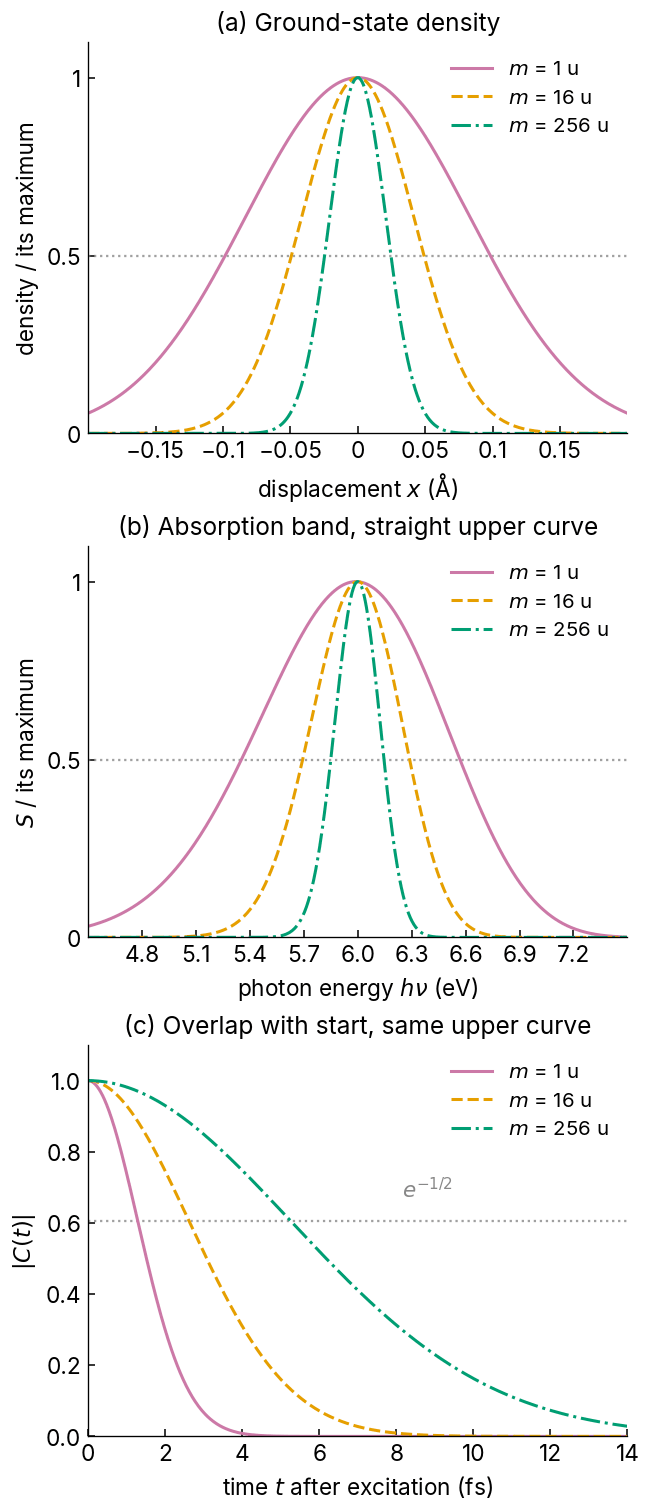

Hi Leilani,

You asked whether you can hold the nuclei still when you estimate the width of the absorption band for the light molecule, $m = 1$ u. For the width, yes: they move only about 0.05 Å while the overlap with the starting state falls to the dotted line in (c). That distance isn't plotted, but you can get it from the three panels.

**1. Force.** All three masses feel the same straight upper curve, which turns a spread in position into a spread in energy. Its slope is therefore roughly a width in (b) divided by the width of the same colour in (a). At half height, orange gives 0.6 eV over 0.10 Å, so $F \approx 6$ eV/Å.

**2. Time.** Read $t$ where the pink curve in (c) meets the dotted line.

**3. Distance.** On a straight curve the centre of the packet follows Newton's law exactly. A force of 1 eV/Å gives a mass of 1 u an acceleration of 0.00965 Å/fs², so

$$d = \tfrac12 \times 0.00965 \times 6 \times t^2 \approx 0.029\,t^2,$$

with $d$ in Å and $t$ in fs. Your reading should bring you close to 0.05 Å.

Now mark that distance on the axis of (a), starting from zero. The pink density is still high there. Shifting the packet that far, with nothing else changed, would leave an overlap of about 0.96, yet (c) has already dropped to 0.61. Most of the loss comes from momentum: the force gives the packet a phase that varies across its width, and the contributions to the overlap start to cancel while the packet is almost where it began.

The heavy molecule is an even safer case, although its overlap lasts longer. Teal takes about four times as long as pink to reach the line, but with 256 times the mass it covers only 1/16 of the distance. Its density is narrower by just a factor of 4, so relative to its own width it has moved a quarter as far.

So use the frozen-nuclei width, $F$ times the pink width in (a), and compare it with the pink band in (b). They should agree within your reading error.

Don't use the same shortcut for the wings. With frozen nuclei and a straight upper curve, the band would be symmetric about its maximum. Compare the two ends of the pink curve in (b), at 4.5 and 7.5 eV: the difference between them is the mark of nuclear motion.

One caution before you fit data: this is a model with a harmonic ground state and a constant transition dipole, and $S$ is the cross section divided by photon frequency. Divide your measured spectrum by $\nu$ first.

Best,
Emeka